# Why does a buried nanowire heat up like the logarithm of time?

**Question**

A long tungsten nanowire of radius $r$ is embedded in silicon nitride. A current pulse dissipates a constant power $P'$ per unit length in it for 10⁻⁶ s. For the temperature rise at the wire surface I have the formula

$$\Delta T\simeq\frac{P'}{4\pi k}\left[\ln\frac{4Dt}{r^2}-\gamma\right],\qquad Dt\gg r^2,$$

with $\gamma=$ 0.5772, and $k$ and $D$ the thermal conductivity and diffusivity of the surroundings. Where do the logarithm and the constant come from? And why does the formula not contain the heat capacity of the wire, which has to be warmed up too?

---

**Answer**

The formula is the late-time form of the field of an ideal line source. The wire's heat capacity enters through a correction that vanishes at late times. The derivation below finds the line-source field, bounds its difference from the temperature of the real wire, and then expands it.

## Premises

1. The wire is straight and infinitely long. The medium around it is infinite, homogeneous and isotropic, with constant conductivity $k$ and heat capacity per volume $c$, so $D=k/c$.
2. The wire has constant heat capacity per volume $c_w$, hence $C'=\pi r^2c_w$ per length. Its temperature is uniform over the cross-section and equals that of the medium at the surface.
3. All temperatures are equal before $t=0$. From then on the power per length is $P'$.

Let $\theta(\rho,t)$ be the temperature rise at distance $\rho$ from the axis. For a general power $p(t)$ per length, heat conduction and the energy balance of the wire read

$$c\,\partial_t\theta=\frac{k}{\rho}\,\partial_\rho(\rho\,\partial_\rho\theta)\quad(\rho>r),\tag{1}$$

$$C'\,\partial_t\theta(r,t)=p(t)+2\pi rk\,\partial_\rho\theta(r,t),\tag{2}$$

with $\theta\to0$ at infinity. The wanted quantity is $\Delta T(t)=\theta(r,t)$ for $p=P'$.

## Step 1: the line-source field

Try

$$u(\rho,t)=\frac{P'}{4\pi k}E_1\!\left(\frac{\rho^2}{4Dt}\right),\qquad E_1(x)=\int_x^\infty\frac{e^{-y}}{y}\,dy.$$

Since $E_1'(x)=-e^{-x}/x$, the chain rule with $x=\rho^2/4Dt$ gives

$$\partial_tu=\frac{P'}{4\pi k}\frac{e^{-x}}{t},\qquad \rho\,\partial_\rho u=-\frac{P'}{2\pi k}e^{-x}.\tag{3}$$

Differentiating the second expression once more,

$$\frac{k}{\rho}\,\partial_\rho(\rho\,\partial_\rho u)=\frac{P'}{2\pi\rho}\,\frac{2x}{\rho}\,e^{-x}=\frac{P'}{4\pi Dt}e^{-x}=c\,\partial_tu .$$

So $u$ satisfies (1). It also vanishes for $t\to0$ at every $\rho\ge r$, because $x\to\infty$ there.

## Step 2: which power would produce this field?

Put $u$ into the wire balance (2) and solve for the power. With

$$t_0=\frac{r^2}{4D},\qquad x=\frac{t_0}{t},\qquad \beta=\frac{c_w}{c},$$

equation (3) at $\rho=r$ gives

$$p_u(t)=C'\partial_tu-2\pi rk\,\partial_\rho u=P'f(t),\qquad f=e^{-x}(1+\beta x).$$

Here $C'/(4\pi kt)=\beta x$ was used. A wire driven with $P'f(t)$ would follow $u(r,t)$ at all times. The real wire receives $P'$, so the mismatch is $P'(1-f)$. Both $1-e^{-x}$ and $xe^{-x}$ are at most $\min(1,x)$, hence

$$|1-f|\le(1+\beta)\min(1,t_0/t).\tag{4}$$

The mismatch fades at least as fast as $1/t$. It remains to show that its effect on the temperature fades as well.

## Step 3: two properties of the impulse response

Let $G(t)$ be the wire temperature at time $t$ after a unit of energy per length was put into the wire at time zero, with no power afterwards. Since (1) and (2) are linear,

$$\Delta T(t)=P'\!\int_0^tG(t')\,dt',\qquad \Delta T(t)-u(r,t)=P'\!\int_0^tG(t-t')\,[1-f(t')]\,dt'.\tag{5}$$

I need $G\ge0$ and $G$ non-increasing. For two temperature fields define

$$\langle v,w\rangle=C'v(r)w(r)+\int_r^\infty c\,v\,w\,2\pi\rho\,d\rho .$$

If $v$ obeys (1) and (2) with $p=0$, then integration by parts gives

$$\langle\partial_tv,w\rangle=2\pi rk\,\partial_\rho v(r)\,w(r)+2\pi k\int_r^\infty\partial_\rho(\rho\,\partial_\rho v)\,w\,d\rho=-2\pi k\int_r^\infty\rho\,\partial_\rho v\,\partial_\rho w\,d\rho .$$

The boundary term at $r$ cancels the wire term, and the one at infinity vanishes for the decaying fields considered here. The result is symmetric in $v$ and $w$. Two consequences follow.

* For $w=v$ it shows that $\langle v,v\rangle$ never grows. A difference of two solutions with the same power and the same start therefore stays zero, so the solution used in (5) is unique.
* For two unpowered solutions, $\langle v(s),w(t-s)\rangle$ does not depend on $s$, because the two time derivatives cancel.

Now take both fields equal to the impulse field $\varphi$. It starts with $1/C'$ in the wire and zero in the medium, so $\langle\varphi(0),\varphi(t)\rangle=G(t)$. Comparing $s=0$ with $s=t/2$,

$$G(t)=\langle\varphi(t/2),\varphi(t/2)\rangle .$$

This is non-negative, and by the first consequence it never grows.

## Step 4: the wire's heat capacity drops out

Take $t\ge2t_0$ and split the second integral in (5) at $t'=t/2$.

**Early part, $t'<t/2$.** Here $t-t'\ge t/2$. Because $G$ does not increase,

$$G(t-t')\le G(t/2)\le\frac2t\int_0^{t/2}G\,dt''\le\frac{2}{t}\,\frac{\Delta T(t)}{P'} .$$

The bound (4) integrates to

$$\int_0^{t/2}|1-f|\,dt'\le(1+\beta)\,t_0\left[1+\ln\frac{t}{2t_0}\right].$$

**Late part, $t'>t/2$.** Here $|1-f|\le(1+\beta)\,2t_0/t$, and the remaining integral of $G$ is at most $\Delta T(t)/P'$.

Adding the two parts,

$$|\Delta T-u(r,t)|\le\eta\,\Delta T,\qquad \eta=(1+\beta)\frac{2t_0}{t}\left[2+\ln\frac{t}{2t_0}\right].$$

When $\eta<1$, this gives $\Delta T\le u/(1-\eta)$, and therefore

$$|\Delta T-u(r,t)|\le\frac{\eta}{1-\eta}\,u(r,t).\tag{6}$$

## Step 5: the logarithm and the constant

Integrate $E_1$ by parts:

$$E_1(x)=-e^{-x}\ln x+\int_x^\infty e^{-y}\ln y\,dy .$$

For $x\to0$ the last integral tends to $\int_0^\infty e^{-y}\ln y\,dy=-\gamma$, which is an integral form of Euler's constant. Since $(1-e^{-x})\ln x\to0$, it follows that $E_1(x)+\ln x\to-\gamma$.

The derivative of $E_1(x)+\ln x$ is $(1-e^{-x})/x$, which lies between 0 and 1 for $x>0$. Integrating from zero,

$$0\le E_1(x)+\ln x+\gamma\le x.\tag{7}$$

At the wire surface $x=r^2/4Dt$, so $-\ln x=\ln(4Dt/r^2)$. By (7), $u(r,t)$ grows as $\ln(t/t_0)$, while $\eta$ falls as $(t_0/t)\ln(t/t_0)$. The right side of (6) therefore tends to zero, and

$$\boxed{\;\Delta T(t)=\frac{P'}{4\pi k}\left[\ln\frac{4Dt}{r^2}-\gamma\right]+\epsilon(t),\qquad \epsilon(t)\to0\ \text{ for }\ \frac{Dt}{r^2}\to\infty\;}$$

with the explicit bound

$$|\epsilon|\le\frac{\eta}{1-\eta}\,u(r,t)+\frac{P'}{4\pi k}\,\frac{r^2}{4Dt}.$$

This answers your second question: $c_w$ appears in $\eta$ through $\beta$, but not in the leading terms. The leading terms also show that doubling the pulse length adds $P'\ln2/(4\pi k)$, whatever the radius, as long as $Dt\gg r^2$.

## Numbers for your wire

I use a model metal wire in a model nitride. The pulse length, radius and power are given conditions. The three thermal parameters are assumed, so the result belongs to this model and is not a measured property of tungsten or silicon nitride.

| Quantity | Value | Status |
|---|---|---|
| pulse length $t$ | 10⁻⁶ s | given |
| wire radius $r$ | 20 nm | given |
| power per length $P'$ | 400 W/m | given |
| conductivity of the nitride $k$ | 2.5 W/(m K) | assumed |
| heat capacity of the nitride $c$ | 2.2 × 10⁶ J/(m³ K) | assumed |
| heat capacity of the wire $c_w$ | 2.6 × 10⁶ J/(m³ K) | assumed |

1. The diffusivity is $D=k/c=$ 1.14 × 10⁻⁶ m²/s.
2. The argument of the logarithm is $4Dt/r^2=$ 1.14 × 10⁴, so the bracket equals 8.76.
3. The prefactor is $P'/(4\pi k)=$ 12.7 K.
4. The surface rise at the end of the pulse is

   $\Delta T\approx$ **112 K**.

For the error, $\beta=$ 1.18 and $\eta=$ 0.00409. Using (7) to replace $u$ by its upper limit, the bound on $|\epsilon|$ is 0.46 K. Within the model, the wire's heat capacity and the expansion of $E_1$ together shift the answer by less than one kelvin. By the same logarithmic formula, a pulse twice as long would add 8.83 K.

The surface temperature rise $\Delta T$ is plotted against the time $t$ since the start of the pulse, for the radius 20 nm, the power 400 W/m and the nitride parameters of the table. The full curves solve (1) and (2) by an approximate numerical inversion of the Laplace transform, for three heat capacities of the wire. A larger heat capacity keeps the wire cooler at first, but later all three curves merge with the logarithmic formula.

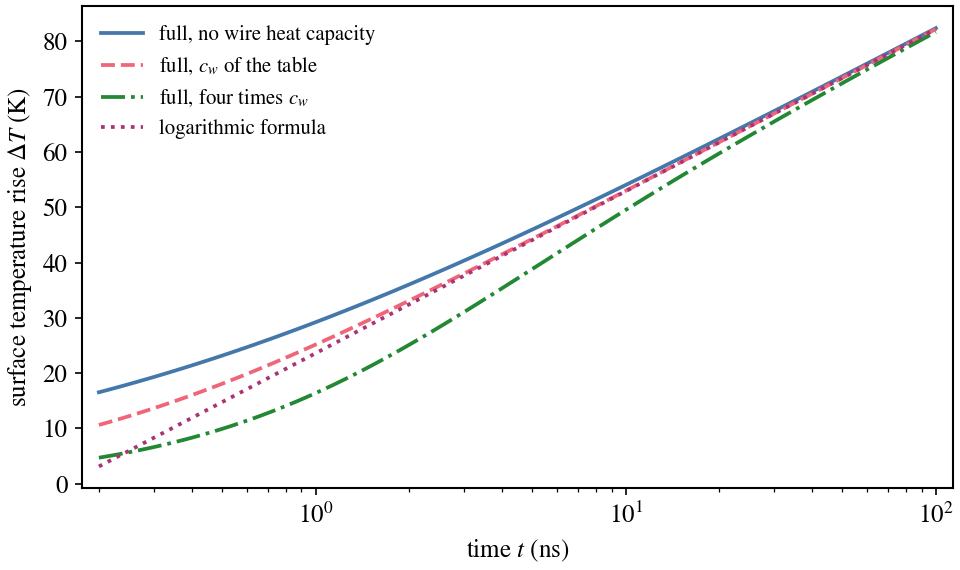

